**Lecturer:** Model NaCl as polarisable point ions held on a rock-salt lattice, with the compiled lattice constant $a$ = 5.64 Å (Wikipedia) and volume $v=a^3/4$ per ion pair. In SI units a pair acquires the dipole $\epsilon_0\alpha\mathbf E_{\rm loc}$, where $\mathbf E_{\rm loc}=\mathbf E+L\mathbf P/\epsilon_0$, with macroscopic field $\mathbf E$ and polarisation $\mathbf P$. Assume $\alpha$ and $L$ are independent of volume.

Two optical permittivities, made for this exercise, are $\epsilon_1$ = 2.300 at $v$ and $\epsilon_2$ = 2.520 after isotropic compression to $sv$, with $s$ = 0.9. Each has an independent standard error $\sigma$ = 0.005; take the volumes as error-free. Find $\alpha$ and $L$.

**Student:** Why two readings?

**Lecturer:** Each fixes one combination. Put $y_k=1/(\epsilon_k-1)$. Then $\mathbf P=\epsilon_0\alpha\mathbf E_{\rm loc}/v=\epsilon_0(\epsilon_1-1)\mathbf E$ gives $y_1=v/\alpha-L$, and likewise $y_2=sv/\alpha-L$. Hence

$$L=\frac{sy_1-y_2}{1-s},\qquad \alpha=\frac{(1-s)v}{y_1-y_2}.$$

**Student:** Won't those differences amplify the errors?

**Lecturer:** To first order $dy_k=-y_k^2\,d\epsilon_k$, so

$$dL=\frac{y_2^2\,d\epsilon_2-sy_1^2\,d\epsilon_1}{1-s},\qquad \frac{d\alpha}{\alpha}=\frac{y_1^2\,d\epsilon_1-y_2^2\,d\epsilon_2}{y_1-y_2}.$$

Independent errors add in quadrature:

$$\sigma_L=\frac{\sigma\sqrt{s^2y_1^4+y_2^4}}{1-s},\qquad \frac{\sigma_\alpha}{\alpha}=\frac{\sigma\sqrt{y_1^4+y_2^4}}{y_1-y_2}.$$

The model has $L$ = 0.344 ± 0.034 and $\alpha$ = (40.3 ± 1.3) Å³.

**Student:** That is compatible with $1/3$, but couldn't it be an accident?

**Lecturer:** Derive it. The longitudinal delta function $\delta^\parallel_{ij}$ is the inverse Fourier transform of $k_ik_j/k^2$, namely $-\partial_i\partial_j(1/4\pi r)$. For $r>0$ this equals $-T_{ij}$, where

$$T_{ij}=\frac{3n_in_j-\delta_{ij}}{4\pi r^3},\qquad \mathbf n=\frac{\mathbf r}{r}.$$

By the divergence theorem its integral over a ball about the origin is $\oint n_in_j\,d\Omega/4\pi=\delta_{ij}/3$. Since $T_{ij}$ averages to zero over directions, that weight sits at the origin. With $\delta^\perp_{ij}=\delta_{ij}\delta(\mathbf r)-\delta^\parallel_{ij}$,

$$\delta^\parallel_{ij}=\tfrac13\delta_{ij}\delta(\mathbf r)-T_{ij},\qquad \delta^\perp_{ij}=\tfrac23\delta_{ij}\delta(\mathbf r)+T_{ij}.$$

Integrals over $T_{ij}$ here exclude a sphere shrinking onto the origin. Convolution with these kernels gives a vector field's longitudinal and transverse parts.

**Student:** But a crystal is no continuum.

**Lecturer:** Without free charge, Gauss's law gives $\epsilon_0\mathbf E^\parallel=-\mathbf P^\parallel$, so

$$\epsilon_0\mathbf E=\epsilon_0\mathbf E^\perp-\tfrac13\mathbf P+\int T(\mathbf r-\mathbf r')\,\mathbf P(\mathbf r')\,d^3r'.$$

An ion instead feels $\mathbf E^\perp$, assumed smooth on the lattice scale, plus the sum of $T\mathbf p/\epsilon_0$ over the other ions' dipoles $\mathbf p$, with no contact term. Surround it with a sphere, large compared with $a$, within which $\mathbf P$ is taken as uniform. Treat the outside as a continuum, contributing equally to both fields. Inside, the integral vanishes by angular averaging. So does the sum: on each shell around either ion, cubic symmetry makes it proportional to the unit matrix, and $T$ is traceless. The fields differ by $\mathbf P/3\epsilon_0$, so $L=1/3$.

**Student:** Yet a point dipole has $\mathbf P^\perp=T\mathbf p(t)$ at $r>0$, and its current has the transverse part $T\dot{\mathbf p}(t)$. Don't these instantaneous $r^{-3}$ tails violate causality?

**Lecturer:** The total field is retarded. For a dipole switched on in vacuum at $t=0$, it vanishes at $r>ct$. There $\epsilon_0\mathbf E^\parallel=\mathbf P^\perp$ and $\epsilon_0\mathbf E^\perp=-\mathbf P^\perp$: the tails cancel.

**Student:** And what does knowing $L$ buy?

**Lecturer:** The first reading then suffices: $\alpha=v/(y_1+1/3)$, with $\sigma_\alpha=\alpha^2y_1^2\sigma/v$. The model's polarisability becomes (40.68 ± 0.11) Å³, with an error 12 times smaller.

Could a stronger compression do as well as knowing $L$? The plot shows the two-reading error $\sigma_\alpha$ against $s$, with $\epsilon_1$ and $\sigma$ = 0.005 held fixed and $\epsilon_2$ following the model with the fitted $\alpha$ and $L$. The error diverges as $1/(1-s)$ when the two volumes approach each other, and even at $s=1/2$ it is 0.21 Å³, still above the 0.11 Å³ of a single reading with $L=1/3$.

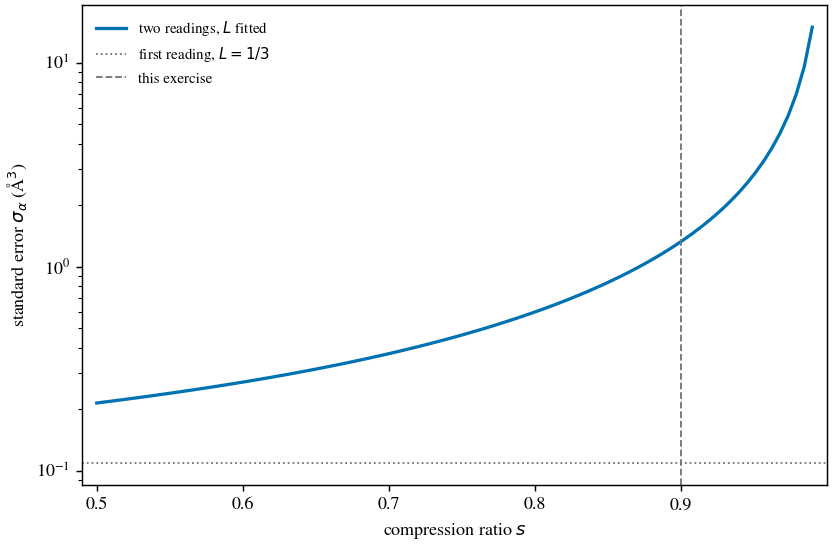

